# Statistics of time-dependent defect spectroscopy

**The passage under comment.** A transistor with one oxide defect runs through $B$ cycles. In each cycle the defect starts uncharged, stress lasts for $t_s$, and recovery follows, with its clock $t=0$ at the end of stress. A charged defect emits at a time $t$, seen as a step in threshold voltage. Steps of this defect with $t_{\min}<t<t_{\max}$ form its cluster. The mean capture time under stress is $\tau_c$, and the mean emission time in recovery is $\tau_e$. Then:

1. Emission times are exponential, $P(t>s)=e^{-s/\tau_e}$.
2. The mean of $N$ complete emission times, $\hat\tau_e=\frac1N\sum_i t_i$, has expectation $\tau_e$ and relative standard deviation $N^{-1/2}$.
3. $\ln t$ has mean $\ln\tau_e-\gamma$ and standard deviation $\pi/\sqrt6$, with Euler's constant $\gamma=$ 0.5772 and $\pi/\sqrt6=$ 1.283. Both times are in the same unit.
4. The cluster count $K$ is binomial with $B$ trials and
$$p=\left(1-e^{-t_s/\tau_c}\right)\left(e^{-t_{\min}/\tau_e}-e^{-t_{\max}/\tau_e}\right).$$

Throughout, $u=t/\tau_e$ is the scaled time.

## First derivation: rate equation and transforms

**At "exponential".** Let $P(t)$ be the probability that a defect charged at $t=0$ is still charged. A constant emission rate gives $dP/dt=-P/\tau_e$ with $P(0)=1$, so $P=e^{-t/\tau_e}$. The density of emission times is $f(t)=-dP/dt=e^{-t/\tau_e}/\tau_e$.

**At "relative standard deviation $N^{-1/2}$".** The Laplace transform of the density is
$$\langle e^{-rt}\rangle=\int_0^\infty e^{-rt}f(t)\,dt=\frac1{1+r\tau_e}.$$
Its logarithm is $-r\tau_e+\tfrac12r^2\tau_e^2-\dots$. The coefficient of $-r$ is the mean, $\tau_e$, and that of $r^2/2$ is the variance, $\tau_e^2$. For a sum of $N$ independent times the logarithms add, which gives mean $N\tau_e$ and variance $N\tau_e^2$. Division of the sum by $N$ leaves mean $\tau_e$ and variance $\tau_e^2/N$.

**At "mean $\ln\tau_e-\gamma$".** For $r>-1$,
$$\langle u^r\rangle=\int_0^\infty u^re^{-u}\,du=\Gamma(1+r).$$
Since $u^r=e^{r\ln u}$, the function $\ln\Gamma(1+r)$ generates the cumulants of $\ln u$. The Weierstrass product gives, for $|r|<1$,
$$\ln\Gamma(1+r)=-\gamma r+\sum_{k=1}^\infty\left[\frac rk-\ln\left(1+\frac rk\right)\right].$$
At $r=0$ each bracket has zero slope and second derivative $1/k^2$. So $\ln u$ has mean $-\gamma$ and variance $\sum_k1/k^2=\pi^2/6$. Adding $\ln\tau_e$ shifts the mean and leaves the variance.

**At "$p$".** Under stress the probability $Q$ of being uncharged obeys $dQ/dt=-Q/\tau_c$ with $Q(0)=1$. The defect is therefore charged at the end of stress with probability $1-e^{-t_s/\tau_c}$. Given that it is charged, emission falls in the window with probability
$$\int_{t_{\min}}^{t_{\max}}f(t)\,dt=e^{-t_{\min}/\tau_e}-e^{-t_{\max}/\tau_e}.$$
The emission rate does not depend on the moment of capture, so the two factors multiply.

**At "binomial".** One cycle adds 1 to $K$ with probability $p$ and 0 otherwise, so its generating function is $1-p+pz$. For $B$ independent cycles $\langle z^K\rangle=(1-p+pz)^B$. The coefficient of $z^k$ is
$$P(K=k)=\binom Bk p^k(1-p)^{B-k}.$$

## Second derivation: time slices and the last of many emissions

**At "exponential".** Cut recovery into slices of length $\delta<\tau_e$. A defect charged at the start of a slice emits in it with probability $q=\delta/\tau_e$, whatever its age. It survives $t/\delta$ slices with probability $(1-\delta/\tau_e)^{t/\delta}$, which tends to $e^{-t/\tau_e}$ as $\delta\to0$.

**At "relative standard deviation $N^{-1/2}$".** Date each emission at the end of its slice. After the first slice the defect has emitted, or it starts afresh. The first two moments $m_1$, $m_2$ of the emission time thus obey
$$m_1=\delta+(1-q)m_1,\qquad m_2=\delta^2+2\delta(1-q)m_1+(1-q)m_2.$$
With $q=\delta/\tau_e$ these give $m_1=\tau_e$ and $m_2=2\tau_e^2-\delta\tau_e$, hence the variance $\tau_e^2-\delta\tau_e\to\tau_e^2$. The survival probability in slices is at most $e^{-(t-\delta)/\tau_e}$, so by dominated convergence these limits are the moments of the exponential law. In the square of $\sum_i(t_i-\tau_e)$ the cross terms average to zero by independence, and $N$ terms $\tau_e^2$ remain. Division by $N^2$ gives the variance $\tau_e^2/N$ of $\hat\tau_e$.

**At "mean $\ln\tau_e-\gamma$".** Imagine $n$ independent copies of the charged defect, and let $M_n$ be the scaled time of the last emission. While $k$ copies are charged, none emits for a further scaled time $v$ with probability $(e^{-v})^k$. The wait for the next emission is therefore $E_k/k$, where $E_k$ is exponential with mean 1 and variance 1. The copies have no memory, so the waits are independent and
$$M_n=\sum_{k=1}^n\frac{E_k}k,\qquad\langle M_n\rangle=H_n=\sum_{k=1}^n\frac1k,\qquad\operatorname{var}M_n=\sum_{k=1}^n\frac1{k^2}.$$
All copies have emitted by the scaled time $x+\ln n$ with probability
$$P(M_n-\ln n\le x)=\left(1-\frac{e^{-x}}n\right)^n\to\exp(-e^{-x}).$$
A single emission time satisfies $P(-\ln u\le x)=P(u\ge e^{-x})=\exp(-e^{-x})$, which is the same law.

The sum $\sum_k(E_k-1)/k$ converges in mean square because $\sum_k1/k^2$ is finite, so mean and variance pass to the limit. Hence $-\ln u$ has mean $\lim(H_n-\ln n)=\gamma$ and variance $\pi^2/6$.

**At "$p$".** In stress slices with capture probability $\delta/\tau_c$, the defect stays uncharged with probability $(1-\delta/\tau_c)^{t_s/\delta}\to e^{-t_s/\tau_c}$. In recovery let $a=t_{\min}/\delta$ and $b=t_{\max}/\delta$ be whole numbers. The chance of emission in slices $a+1$ to $b$ is a geometric sum,
$$\sum_{m=a+1}^bq(1-q)^{m-1}=(1-q)^a-(1-q)^b\to e^{-t_{\min}/\tau_e}-e^{-t_{\max}/\tau_e}.$$
A defect charged at the end of stress starts this sum afresh, so the probabilities multiply to $p$.

**At "binomial".** Write the cycles as a string of $B$ digits, 1 for a recorded step and 0 for none. A given string with $k$ ones has probability $p^k(1-p)^{B-k}$, and there are $\binom Bk$ such strings.

## What each route assumes

**Both routes.** The defect is uncharged when each stress begins. It does not emit during stress or capture during recovery. Cycles are independent under unchanged conditions, and each step in the window is assigned to the right defect. In item 2, $N$ is fixed and the times are not cut by the window.

**First route.** The occupation probability is differentiable and obeys a linear rate equation with a constant rate in each phase. The logarithmic moments use the convergence of the gamma integral around $r=0$ and the Weierstrass product.

**Second route.** The chance of a transition in a short slice is proportional to its length and independent of the past. The logarithmic moments use independent copies of the defect and convergence in mean square, without a gamma function.

## Comments on an Arrhenius fit from four temperatures

**At "complete emission times".** The cluster holds times cut by the window. For $t_{\max}\to\infty$, the delay $w=t-t_{\min}$ of a recorded step obeys
$$P(w>s)=\frac{e^{-(t_{\min}+s)/\tau_e}}{e^{-t_{\min}/\tau_e}}=e^{-s/\tau_e}.$$
Items 2 and 3 then hold for $w$ in place of $t$. With finite $W=t_{\max}-t_{\min}$, integration of $w$ over the cut density gives
$$\langle w\rangle=\tau_e-\frac W{e^{W/\tau_e}-1}.$$

**At "$\tau_e$": a model defect.** The temperatures are 100, 125, 150 and 175 °C. Take $\tau_e\propto e^{E/k_BT}$ and $\tau_c\propto e^{E_c/k_BT}$ with assumed energies $E=$ 0.8 eV and $E_c=$ 0.6 eV. At 100 °C the assumed times are $\tau_e=$ 2 s and $\tau_c=$ 2 s. The settings are $t_s=$ 1 s, $t_{\min}=$ 1 ms, $t_{\max}=$ 100 s and $B=$ 200.

| $T$ (°C) | $\tau_e$ (s) | $\tau_c$ (s) | $p$ | expected count $Bp$ |
|---|---|---|---|---|
| 100 | 2.00 | 2.00 | 0.393 | 78.7 |
| 125 | 0.419 | 0.620 | 0.799 | 160 |
| 150 | 0.106 | 0.221 | 0.980 | 196 |
| 175 | 0.0311 | 0.0881 | 0.968 | 194 |

The upper cut lowers $\langle w\rangle$ by less than one part in a million at each temperature. The fit below takes the limit $t_{\max}\to\infty$ for the law of $w$.

The plot below shows $p$ and its two factors against temperature for this defect, with $t_s=$ 1 s, $t_{\min}=$ 1 ms and $t_{\max}=$ 100 s held fixed. Towards low temperature $p$ is held down by slow capture and, at the cold end, also by emission after $t_{\max}$; towards high temperature it falls because emission comes before $t_{\min}$. Its maximum lies between the two highest temperatures of the table, 150 and 175 °C.

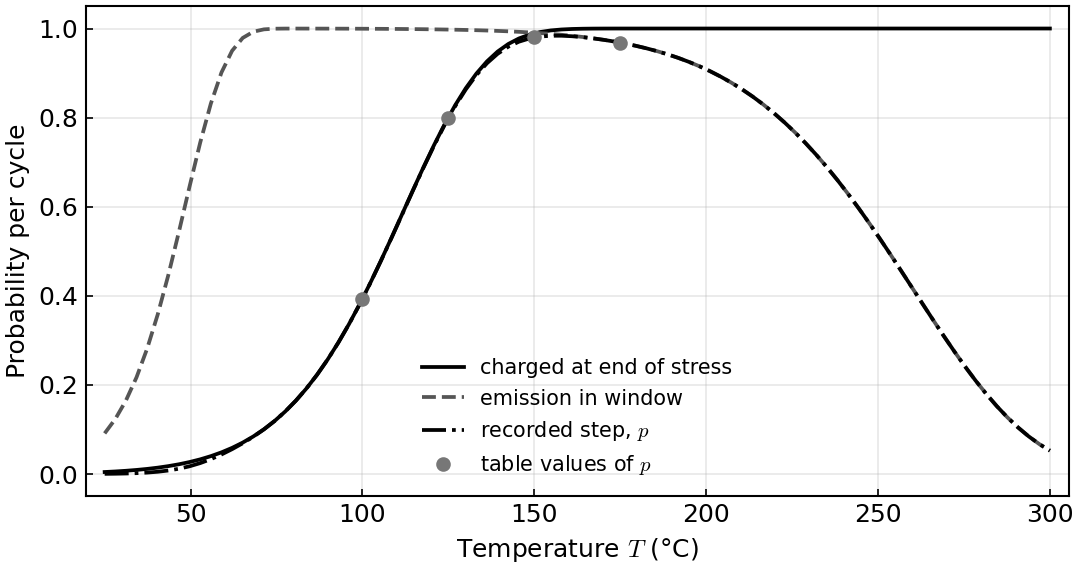

**At "binomial": enough events?** Let the fit use the first $n=$ 50 recorded delays at each temperature. At 100 °C the probability that the cluster has fewer than $n$ members is
$$\sum_{k=0}^{n-1}\binom Bkp^k(1-p)^{B-k}=\text{6.9 × 10⁻⁶}.$$
The other temperatures have larger $p$ and so a smaller chance of falling short. The delays are independent of which cycles record a step, so choosing the first $n$ does not alter their law.

**At "$N^{-1/2}$": the error of the energy.** Set $x_i=1/(k_BT_i)$, with $T_i$ in kelvin, and $y_i=\ln\hat\tau_{e,i}$, where $\hat\tau_{e,i}$ is the mean of the $n$ delays. The unweighted least-squares slope is
$$\hat E=\frac{\sum_i(x_i-\bar x)y_i}{S},\qquad S=\sum_i(x_i-\bar x)^2.$$
The sum of $n$ scaled delays has Laplace transform $(1+r)^{-n}$, hence density $v^{n-1}e^{-v}/\Gamma(n)$. Its $r$-th moment is $\Gamma(n+r)/\Gamma(n)$. Therefore $y_i$ has mean $\ln\tau_{e,i}+\psi(n)-\ln n$ and variance $\psi'(n)$, where $\psi=(\ln\Gamma)'$. The offset $\psi(n)-\ln n$ is common to all four points and cancels in the slope, because $\sum_i(x_i-\bar x)=0$. Hence $\hat E$ has expectation $E$ and standard deviation
$$\sigma_E=\sqrt{\psi'(n)/S}=\text{0.0366}\ \text{eV}.$$
Here $\sqrt{\psi'(n)}=$ 0.1421, against $n^{-1/2}=$ 0.1414.

**At "$\pi/\sqrt6$": averaging logarithms instead.** If $y_i$ is the mean of the $n$ values of $\ln w$, its variance is $\pi^2/(6n)$ and the energy has standard deviation 0.0467 eV, larger than $\sigma_E$. The offset $-\gamma$ cancels in the slope but stays in the intercept. Unless $\gamma$ is added back, the expected intercept corresponds to a prefactor multiplied by $e^{-\gamma}=$ 0.561.

**At "$t_{\min}$": forgetting the subtraction.** The mean of the raw times $t$ has expectation $\tau_e+t_{\min}$. A straight line through $\ln(\tau_{e,i}+t_{\min})$ has slope 0.7944 eV instead of 0.8 eV. In this model the shift is smaller than $\sigma_E$, but it does not shrink as $n$ grows, whereas $\sigma_E$ does.